A metal gate with a perfectly sharp corner sits on a 10 nm high-k film, with a spacer beside it and 2 V between the gate and a conducting plane below. Each arc joins points of equal field strength, according to the law that holds close to the corner; its amplitude comes from a numerical solution. A real edge is rounded, which keeps the field finite.

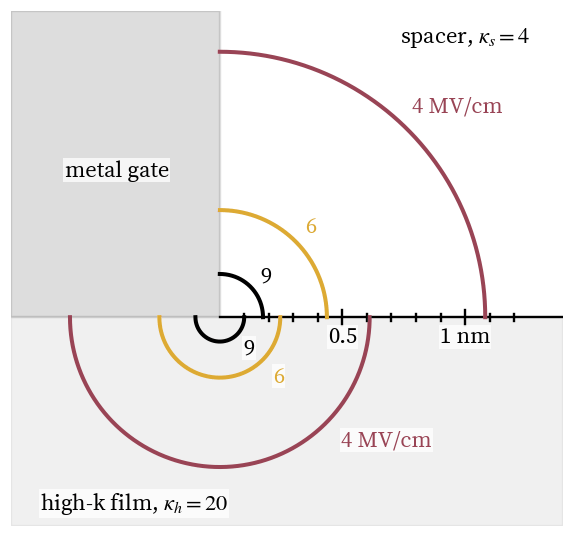

**Examiner:** Compare the two dark red arcs. What do they tell you?

**Student:** The spacer's arc is wider, so at equal distance the spacer has the stronger field. Its field also falls off with a gentler power of distance.

**Examiner:** Test the second claim. How much does the radius shrink from dark red to yellow?

**Student:** In the spacer, from 1.08 to 0.44 nm, a factor of about 2.5. In the film... the radii are smaller, but their ratio is the same. So the power is the same, and only the strength differs.

**Examiner:** Why must two different materials share one power?

**Student:** They share the potential along their interface. With different powers, it could match at one distance but not at all of them.

**Examiner:** Get the power from the arcs.

**Student:** The field rises by 6/4 = 1.5 while the distance shrinks by 2.5. With $E \propto r^{-p}$, where $E$ is the field and $r$ the distance from the corner,

$$p = \frac{\ln 1.5}{\ln 2.5} \approx 0.44.$$

**Examiner:** Now a new case. I lower the voltage by a third. Where does the film's 4 MV/cm line go?

**Student:** Every field drops to two thirds of its value. The new 4 must lie where the field used to be 6, so the line moves onto the yellow arc.

**Examiner:** And the area of film above 4 MV/cm?

**Student:** It's a half-disc, so its area goes as the radius squared: $2.5^2 \approx 6$. A third less voltage leaves about a sixth of the area.

**Examiner:** Last one, without a calculator. From the original 2 V, what voltage would push the film's 9 MV/cm line out to the dark red arc?

**Student:** The labels are enough: $2\ \text{V} \times 9/4 = 4.5\ \text{V}$.